# Dual basis and the generalised eigenvalue problem

## 1. Premises and conventions

- **P1.** States are vectors of a complex Hilbert space $\mathcal H$. The inner product $\langle u|v\rangle$ is linear in $v$, antilinear in $u$, and obeys $\langle u|v\rangle^*=\langle v|u\rangle$.
- **P2.** The basis $|\phi_1\rangle,\dots,|\phi_N\rangle$ is finite and linearly independent. Its vectors need be neither orthogonal nor normalised. They span a subspace $V$, which may be smaller than $\mathcal H$.
- **P3.** Every operator is linear and has $V$ in its domain. The Hamiltonian $\hat H$ is self-adjoint.

Operators carry hats. Matrices and coefficient columns are bold, $\mathbf 1$ is the unit matrix, and a dagger denotes the conjugate transpose. Sums are written out and run from 1 to $N$. An upper index labels a dual vector and is not a power. The overlap matrix $\mathbf S$ and the matrix $\mathbf A$ of an operator $\hat A$ are defined by

$$
S_{ij}=\langle\phi_i|\phi_j\rangle,\qquad A_{ij}=\langle\phi_i|\hat A|\phi_j\rangle . \tag{1}
$$

Sections 2 to 6 rest on P1 to P3. Further premises are stated where they enter.

## 2. The overlap matrix is invertible

By P1, $S_{ij}^*=S_{ji}$, so $\mathbf S$ is Hermitian. A vector of $V$ has an expansion $|\psi\rangle=\sum_i c_i|\phi_i\rangle$, and its squared norm is

$$
\langle\psi|\psi\rangle=\sum_{ij}c_i^*S_{ij}c_j=\mathbf c^\dagger\mathbf S\mathbf c . \tag{2}
$$

By P2, a nonzero column $\mathbf c$ gives a nonzero vector, for which (2) is positive. Hence $\mathbf S$ is positive definite. The spectral theorem for Hermitian matrices then gives $\mathbf S=\mathbf U\,\mathrm{diag}(\sigma_1,\dots,\sigma_N)\,\mathbf U^\dagger$, with $\mathbf U$ unitary and every $\sigma_i>0$. For real $p$ we can therefore define

$$
\mathbf S^p=\mathbf U\,\mathrm{diag}(\sigma_1^p,\dots,\sigma_N^p)\,\mathbf U^\dagger . \tag{3}
$$

These matrices are Hermitian and obey $\mathbf S^p\mathbf S^q=\mathbf S^{p+q}$. In particular, $\mathbf S^{-1}$ and $\mathbf S^{\pm1/2}$ exist.

## 3. The dual basis

The inner product of $|\psi\rangle$ with a basis vector mixes the expansion coefficients:

$$
\langle\phi_i|\psi\rangle=\sum_jS_{ij}c_j=(\mathbf S\mathbf c)_i . \tag{4}
$$

To extract a single coefficient, define the dual vectors $|\phi^i\rangle$ as vectors **in $V$** that satisfy

$$
\langle\phi_k|\phi^i\rangle=\delta_{ki}\quad\text{for all }k. \tag{5}
$$

Since they lie in $V$, they can be written as $|\phi^i\rangle=\sum_j|\phi_j\rangle X_{ji}$. Inserting this into (5) gives $\sum_jS_{kj}X_{ji}=\delta_{ki}$, that is, $\mathbf S\mathbf X=\mathbf 1$. By Section 2 this equation has the unique solution $\mathbf X=\mathbf S^{-1}$. The dual vectors thus exist, are unique, and read

$$
\boxed{\;|\phi^i\rangle=\sum_j|\phi_j\rangle\,(\mathbf S^{-1})_{ji}\;}\qquad
\langle\phi^i|=\sum_j(\mathbf S^{-1})_{ij}\,\langle\phi_j| . \tag{6}
$$

The bra follows from the ket by antilinearity and by $(\mathbf S^{-1})_{ji}^*=(\mathbf S^{-1})_{ij}$. Because $\mathbf S^{-1}$ is invertible, the dual vectors form a second basis of $V$. Applying the bra in (6) to $|\psi\rangle$ with (4), and to $|\phi^k\rangle$ with (5), gives

$$
\langle\phi^i|\psi\rangle=(\mathbf S^{-1}\mathbf S\mathbf c)_i=c_i,\qquad
\langle\phi^i|\phi^k\rangle=(\mathbf S^{-1})_{ik}. \tag{7}
$$

The dual bras therefore return the expansion coefficients, and the overlap matrix of the dual basis is $\mathbf S^{-1}$. For an orthonormal basis, $\mathbf S=\mathbf 1$ and each vector is its own dual.

## 4. The resolution of the identity

Define an operator on $\mathcal H$ by

$$
\boxed{\;\hat P=\sum_{ij}|\phi_i\rangle(\mathbf S^{-1})_{ij}\langle\phi_j|\;}
=\sum_i|\phi_i\rangle\langle\phi^i|=\sum_j|\phi^j\rangle\langle\phi_j| . \tag{8}
$$

The last two forms result from carrying out the sum over $j$ or over $i$ with (6).

A finite-dimensional subspace is closed. By the projection theorem, any vector of $\mathcal H$ therefore splits uniquely into a part $|\psi\rangle$ in $V$ and a part $|\chi\rangle$ orthogonal to $V$. For the first part, (7) gives

$$
\hat P|\psi\rangle=\sum_i|\phi_i\rangle c_i=|\psi\rangle .
$$

For the second part, every $\langle\phi_j|\chi\rangle$ vanishes, so $\hat P|\chi\rangle=0$. These two properties identify $\hat P$ as the orthogonal projector onto $V$, with $\hat P^2=\hat P=\hat P^\dagger$.

Equation (8) is thus **the identity on $V$**. If $V=\mathcal H$, it is the identity of the whole space. If $V$ is smaller, inserting (8) into a matrix element removes the component orthogonal to $V$ at that place.

## 5. Operators and their traces

The vector $\hat A|\psi\rangle$ need not lie in $V$. We therefore define the projected operator $\hat A_V=\hat P\hat A\hat P$ and regard it as an operator on $V$. When $V=\mathcal H$, it equals $\hat A$. For $|\psi\rangle$ in $V$, equation (8) gives

$$
\hat A_V|\psi\rangle=\sum_{ijk}|\phi_i\rangle(\mathbf S^{-1})_{ij}A_{jk}c_k=\sum_i|\phi_i\rangle\,(\mathbf S^{-1}\mathbf A\mathbf c)_i . \tag{9}
$$

An operator thus has two associated matrices. The matrix $\mathbf A$ gives inner products, through $\langle\psi|\hat A|\psi\rangle=\mathbf c^\dagger\mathbf A\mathbf c$, whereas $\mathbf S^{-1}\mathbf A$ maps coefficient columns to coefficient columns. In a product of two projected operators, the projector between them supplies an inverse overlap:

$$
\langle\phi_i|\hat A_V\hat B_V|\phi_j\rangle=\langle\phi_i|\hat A\hat P\hat B|\phi_j\rangle=(\mathbf A\mathbf S^{-1}\mathbf B)_{ij}. \tag{10}
$$

The trace is defined as the sum of diagonal elements in an orthonormal basis $|e_m\rangle$ of $V$, which the Gram–Schmidt construction provides. Using $\hat P|e_m\rangle=|e_m\rangle$ on the right and (8) on the left,

$$
\begin{aligned}
\operatorname{tr}\hat A_V&=\sum_m\sum_{ij}\langle e_m|\phi_i\rangle(\mathbf S^{-1})_{ij}\langle\phi_j|\hat A|e_m\rangle\\
&=\sum_{ij}(\mathbf S^{-1})_{ij}\,\langle\phi_j|\hat A\Big(\sum_m|e_m\rangle\langle e_m|\phi_i\rangle\Big).
\end{aligned}
$$

The bracket is the orthonormal expansion of $|\phi_i\rangle$. The sum therefore reduces to $\sum_{ij}(\mathbf S^{-1})_{ij}A_{ji}$, which is

$$
\boxed{\;\operatorname{tr}\hat A_V=\operatorname{tr}(\mathbf S^{-1}\mathbf A)\;} \tag{11}
$$

For the identity operator, $\mathbf A=\mathbf S$ and (11) returns the dimension $N$.

Under a change of basis $|\phi'_i\rangle=\sum_j|\phi_j\rangle T_{ji}$ with invertible $\mathbf T$, definition (1) gives $\mathbf S'=\mathbf T^\dagger\mathbf S\mathbf T$ and $\mathbf A'=\mathbf T^\dagger\mathbf A\mathbf T$. Consequently

$$
(\mathbf S')^{-1}\mathbf A'=\mathbf T^{-1}(\mathbf S^{-1}\mathbf A)\,\mathbf T .
$$

This is a similarity transformation, so the trace and eigenvalues of $\mathbf S^{-1}\mathbf A$ do not depend on the basis chosen in $V$. The plain sum $\operatorname{tr}\mathbf A$ does depend on it: doubling every basis vector multiplies that sum by 4.

## 6. The generalised eigenvalue problem

### Stationary energy

We seek the nonzero vectors of $V$ at which the energy expectation value is stationary. By (1) and (2), that value is

$$
\varepsilon(\mathbf c)=\frac{\langle\psi|\hat H|\psi\rangle}{\langle\psi|\psi\rangle}=\frac{\mathbf c^\dagger\mathbf H\mathbf c}{\mathbf c^\dagger\mathbf S\mathbf c}. \tag{12}
$$

By P3 the matrix $\mathbf H$ is Hermitian, so $\varepsilon$ is real. Under a change $\delta\mathbf c$, the quotient rule gives the first-order variation

$$
\delta\varepsilon=\frac{\delta\mathbf c^\dagger(\mathbf H-\varepsilon\mathbf S)\mathbf c+\mathbf c^\dagger(\mathbf H-\varepsilon\mathbf S)\,\delta\mathbf c}{\mathbf c^\dagger\mathbf S\mathbf c}
=\frac{2\operatorname{Re}(\delta\mathbf c^\dagger\mathbf r)}{\mathbf c^\dagger\mathbf S\mathbf c},
$$

where $\mathbf r=(\mathbf H-\varepsilon\mathbf S)\mathbf c$. If $\mathbf r=0$, the variation vanishes for every $\delta\mathbf c$. If $\mathbf r\neq0$, choosing $\delta\mathbf c$ as a small positive multiple of $\mathbf r$ gives $\delta\varepsilon>0$. Writing $E$ for the stationary value, stationarity is therefore equivalent to

$$
\boxed{\;\mathbf H\mathbf c=E\,\mathbf S\mathbf c\;} \tag{13}
$$

Nonzero solutions exist at the roots of $\det(\mathbf H-E\mathbf S)=0$. Multiplying (13) by $\mathbf S^{-1}$ and comparing with (9) shows that it is the ordinary eigenvalue equation $\hat H_V|\psi\rangle=E|\psi\rangle$ of the projected Hamiltonian.

### Solutions and their normalisation

Substitute $\mathbf c=\mathbf S^{-1/2}\mathbf w$ in (13) and multiply from the left by $\mathbf S^{-1/2}$. This gives

$$
\tilde{\mathbf H}\mathbf w=E\,\mathbf w,\qquad\tilde{\mathbf H}=\mathbf S^{-1/2}\mathbf H\mathbf S^{-1/2}. \tag{14}
$$

The matrix $\tilde{\mathbf H}$ is Hermitian, because $\mathbf H$ and $\mathbf S^{-1/2}$ are. It therefore has $N$ real eigenvalues $E_1\le\dots\le E_N$ and a complete set of eigenvectors, which can be chosen orthonormal even when eigenvalues coincide. Collect these as the columns of a unitary matrix $\mathbf W$, and set $\mathbf E=\mathrm{diag}(E_1,\dots,E_N)$ and $\mathbf C=\mathbf S^{-1/2}\mathbf W$. Then

$$
\begin{aligned}
\mathbf H\mathbf C&=\mathbf S^{1/2}\tilde{\mathbf H}\mathbf W=\mathbf S^{1/2}\mathbf W\mathbf E=\mathbf S\mathbf C\mathbf E,\\
\mathbf C^\dagger\mathbf S\mathbf C&=\mathbf W^\dagger\mathbf S^{-1/2}\mathbf S\,\mathbf S^{-1/2}\mathbf W=\mathbf W^\dagger\mathbf W=\mathbf 1 .
\end{aligned}
$$

The full solution thus satisfies

$$
\boxed{\;\mathbf H\mathbf C=\mathbf S\mathbf C\mathbf E,\qquad\mathbf C^\dagger\mathbf S\mathbf C=\mathbf 1\;} \tag{15}
$$

The states $|\psi_n\rangle=\sum_i|\phi_i\rangle C_{in}$ have inner products $\langle\psi_m|\psi_n\rangle=(\mathbf C^\dagger\mathbf S\mathbf C)_{mn}$. The second relation in (15) therefore states that they are orthonormal.

### Four consequences

**Completeness in $V$.** The second relation in (15) gives $\mathbf C^{-1}=\mathbf C^\dagger\mathbf S$, hence $\mathbf C\mathbf C^\dagger=\mathbf S^{-1}$. Inserting this into (8) yields $\hat P=\sum_n|\psi_n\rangle\langle\psi_n|$.

**Sum of the levels.** The first relation gives $\mathbf S^{-1}\mathbf H=\mathbf C\mathbf E\mathbf C^{-1}$. By the cyclic property of the trace,

$$
\sum_nE_n=\operatorname{tr}(\mathbf S^{-1}\mathbf H). \tag{16}
$$

**Upper bound.** Together the two relations give $\mathbf C^\dagger\mathbf H\mathbf C=\mathbf E$. With $\mathbf c=\mathbf C\mathbf d$, the quotient (12) becomes $\sum_nE_n|d_n|^2/\sum_n|d_n|^2$, whose minimum is $E_1$. If $\hat H$ is bounded below, the Rayleigh–Ritz principle places every expectation value at or above the bottom $E_{\mathrm{gs}}$ of its spectrum. Hence $E_1\ge E_{\mathrm{gs}}$.

**Shift of the energy zero.** Adding a real constant $\lambda$ to $\hat H$ changes $\mathbf H$ into $\mathbf H+\lambda\mathbf S$, including its off-diagonal elements. By (13), each $E_n$ moves by $\lambda$ and the coefficient columns stay the same.

## 7. Two equivalent centres

Take two normalised, linearly independent vectors $|\phi_a\rangle$ and $|\phi_b\rangle$. We call them equivalent if a unitary operator $\hat\Pi$ exchanges them and commutes with $\hat H$. From $\hat\Pi^\dagger\hat H\hat\Pi=\hat H$ follow $H_{aa}=H_{bb}$ and $H_{ab}=H_{ba}$, and unitarity gives $S_{ab}=S_{ba}$. Since both matrices are also Hermitian, all their elements are real:

$$
\mathbf S=\begin{pmatrix}1&s\\s&1\end{pmatrix},\qquad
\mathbf H=\begin{pmatrix}\alpha&\beta\\\beta&\alpha\end{pmatrix},\qquad
\mathbf S^{-1}=\frac1{1-s^2}\begin{pmatrix}1&-s\\-s&1\end{pmatrix}. \tag{17}
$$

Positive definiteness requires $\det\mathbf S=1-s^2>0$, so $|s|<1$. By (6), the dual vectors are

$$
|\phi^a\rangle=\frac{|\phi_a\rangle-s|\phi_b\rangle}{1-s^2},\qquad
|\phi^b\rangle=\frac{|\phi_b\rangle-s|\phi_a\rangle}{1-s^2}. \tag{18}
$$

The secular determinant is a difference of two squares and factorises:

$$
\begin{aligned}
\det(\mathbf H-E\mathbf S)&=(\alpha-E)^2-(\beta-Es)^2\\
&=\big[\alpha+\beta-E(1+s)\big]\big[\alpha-\beta-E(1-s)\big].
\end{aligned}
$$

Its roots are

$$
\boxed{\;E_\pm=\frac{\alpha\pm\beta}{1\pm s}\;} \tag{19}
$$

The columns $(1,\pm1)^{\mathsf T}$ are eigenvectors of $\mathbf H$ with eigenvalues $\alpha\pm\beta$, and of $\mathbf S$ with eigenvalues $1\pm s$. They therefore solve (13) with $E=E_\pm$. By (2) the corresponding states have squared norms $2(1\pm s)$, so the normalised states are

$$
|\psi_\pm\rangle=c_\pm\big(|\phi_a\rangle\pm|\phi_b\rangle\big),\qquad c_\pm=\frac1{\sqrt{2(1\pm s)}}. \tag{20}
$$

Their mutual overlap is $c_+c_-(1-s+s-1)=0$, which completes $\mathbf C^\dagger\mathbf S\mathbf C=\mathbf 1$ for this case. Multiplying the matrices in (17) gives

$$
\mathbf S^{-1}\mathbf H=\frac1{1-s^2}\begin{pmatrix}\alpha-s\beta&\beta-s\alpha\\\beta-s\alpha&\alpha-s\beta\end{pmatrix},\qquad
\operatorname{tr}(\mathbf S^{-1}\mathbf H)=\frac{2(\alpha-s\beta)}{1-s^2}. \tag{21}
$$

Adding the two roots (19) over their common denominator produces the same trace, as (16) requires.

A shift of the energy zero sends $\alpha$ to $\alpha+\lambda$ and $\beta$ to $\beta+\lambda s$. The combination $\gamma=\beta-s\alpha$ is unchanged by it. Subtracting $\alpha$ from (19) gives

$$
E_+-\alpha=\frac{\gamma}{1+s},\qquad E_--\alpha=-\frac{\gamma}{1-s}. \tag{22}
$$

For $\gamma<0$, the symmetric state is the lower one. If also $s>0$, the upper level lies farther above $\alpha$ than the lower level lies below it, by the factor $(1+s)/(1-s)$.

## 8. Illustration: H₂⁺ with two 1s orbitals

### Model

One nonrelativistic electron, with spin omitted, moves in the field of two protons treated as fixed point charges a distance $R$ apart. Lengths are in bohr and energies in hartree. With $r_a$ and $r_b$ the distances from the electron to the protons,

$$
\hat H=-\tfrac12\nabla^2-\frac1{r_a}-\frac1{r_b},\qquad
\phi_a=\frac{e^{-r_a}}{\sqrt\pi},\qquad\phi_b=\frac{e^{-r_b}}{\sqrt\pi}. \tag{23}
$$

By Kato's theorem for Coulomb potentials, $\hat H$ is self-adjoint and bounded below on the domain of the Laplacian, which contains both orbitals. The orbitals are normalised, and they are linearly independent because their ratio is not constant. Inversion through the midpoint exchanges them and commutes with $\hat H$. Section 7 therefore applies.

Each orbital is the hydrogen ground state at its own proton, so $(-\tfrac12\nabla^2-1/r_a)\phi_a=-\tfrac12\phi_a$, and likewise for $b$. Letting $\hat H$ act on the ket in each matrix element gives

$$
\alpha=-\tfrac12-J,\qquad\beta=-\tfrac12s-K, \tag{24}
$$

with $J=\langle\phi_a|r_b^{-1}|\phi_a\rangle$ and $K=\langle\phi_a|r_a^{-1}|\phi_b\rangle$.

### The three integrals

Use the prolate spheroidal coordinates $\xi=(r_a+r_b)/R\ge1$ and $\eta=(r_a-r_b)/R\in[-1,1]$, with the azimuth $\varphi$ about the molecular axis. Then

$$
r_a=\tfrac R2(\xi+\eta),\qquad r_b=\tfrac R2(\xi-\eta),\qquad d^3r=\tfrac{R^3}8(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi .
$$

The azimuth contributes $2\pi$, and each factor $1/r_a$ or $1/r_b$ cancels one factor of $\xi^2-\eta^2=(\xi+\eta)(\xi-\eta)$. What remains is built from $F_n=\int_1^\infty\xi^ne^{-R\xi}d\xi$ and $G_n=\int_{-1}^1\eta^ne^{-R\eta}d\eta$. Direct integration gives $F_0$ and $G_0$, and each application of $-d/dR$ raises $n$ by one:

$$
F_0=\frac{e^{-R}}R,\qquad F_1=\frac{(1+R)e^{-R}}{R^2},\qquad F_2=\frac{(2+2R+R^2)e^{-R}}{R^3},
$$

$$
G_0=\frac{2\sinh R}R,\qquad G_1=\frac{2\sinh R}{R^2}-\frac{2\cosh R}R .
$$

With these, the three integrals are

$$
\begin{aligned}
s&=\frac{R^3}4\iint(\xi^2-\eta^2)e^{-R\xi}\,d\xi\,d\eta=\frac{R^3}2\Big(F_2-\frac{F_0}3\Big)=\Big(1+R+\frac{R^2}3\Big)e^{-R},\\
K&=\frac{R^2}2\iint(\xi-\eta)e^{-R\xi}\,d\xi\,d\eta=R^2F_1=(1+R)e^{-R},\\
J&=\frac{R^2}2\iint(\xi+\eta)e^{-R(\xi+\eta)}\,d\xi\,d\eta=\frac{R^2}2(F_1G_0+F_0G_1)=\frac1R-\Big(1+\frac1R\Big)e^{-2R}.
\end{aligned} \tag{25}
$$

### Values at R = 2 bohr

Equations (24) and (25) give the following values, each rounded after evaluation.

| Quantity | Value |
|---|---|
| $s$ | 0.5865 |
| $J$ | 0.4725 hartree |
| $K$ | 0.4060 hartree |
| $\alpha$ | -0.9725 hartree |
| $\beta$ | -0.6992 hartree |
| $\gamma$ | -0.1289 hartree |

By (18), the dual vector $|\phi^a\rangle$ has the coefficient 1.5242 on $|\phi_a\rangle$ and -0.8939 on $|\phi_b\rangle$. The negative admixture makes it orthogonal to $|\phi_b\rangle$.

The levels and coefficients follow from (19) and (20). The proton repulsion $1/R$ is a constant, so by the shift rule of Section 6 it adds directly to each level.

| State | $c_\pm$ | $E_\pm$ (hartree) | $E_\pm+1/R$ (hartree) |
|---|---|---|---|
| $\psi_+$ | 0.5614 | -1.0538 | -0.5538 |
| $\psi_-$ | 1.0996 | -0.6609 | -0.1609 |

In the symmetric state, the expansion coefficient $\langle\phi^a|\psi_+\rangle=c_+$ is 0.5614, while the overlap $\langle\phi_a|\psi_+\rangle=(1+s)c_+$ is 0.8906. Their product is $1/2$, and the two centres together give the unit norm required by (2).

The two electronic levels sum to -1.7146 hartree, and the trace (21) is likewise -1.7146 hartree. The plain diagonal sum $\operatorname{tr}\mathbf H=2\alpha$ is instead -1.9451 hartree. Since $\gamma<0$ and $s>0$, the levels lie asymmetrically about $\alpha$: by (22), $E_+$ is 0.0812 hartree below it and $E_-$ is 0.3117 hartree above it, a ratio of 3.84.

A hydrogen atom and a distant proton have the energy $-1/2$ hartree in this model. The total energy of $\psi_+$ lies below that value by 0.0538 hartree, or 1.46 eV. By the upper bound of Section 6, the ground state of the Hamiltonian (23), with the proton repulsion added, lies at least this far below the separated atom and proton at $R$ = 2 bohr.

The plot below follows the total energies $E_\pm+1/R$ from (19), (24) and (25) as the distance $R$ varies, with the orbitals (23) held fixed, and compares them with the diagonal element $\alpha+1/R$. Only the symmetric state dips below the energy $-1/2$ hartree of the separated atom and proton, with a minimum somewhat beyond $R$ = 2 bohr. The upper level lies farther from $\alpha+1/R$ than the lower one by the factor $(1+s)/(1-s)$, so the asymmetry is strong at short distances and fades as the overlap decays.

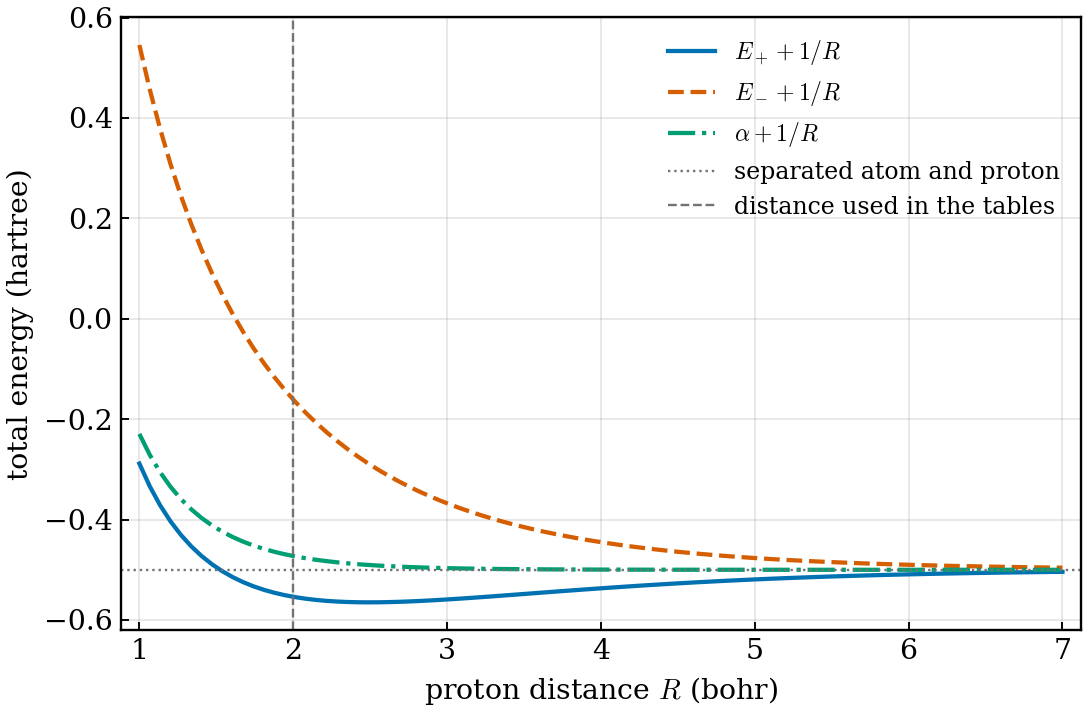

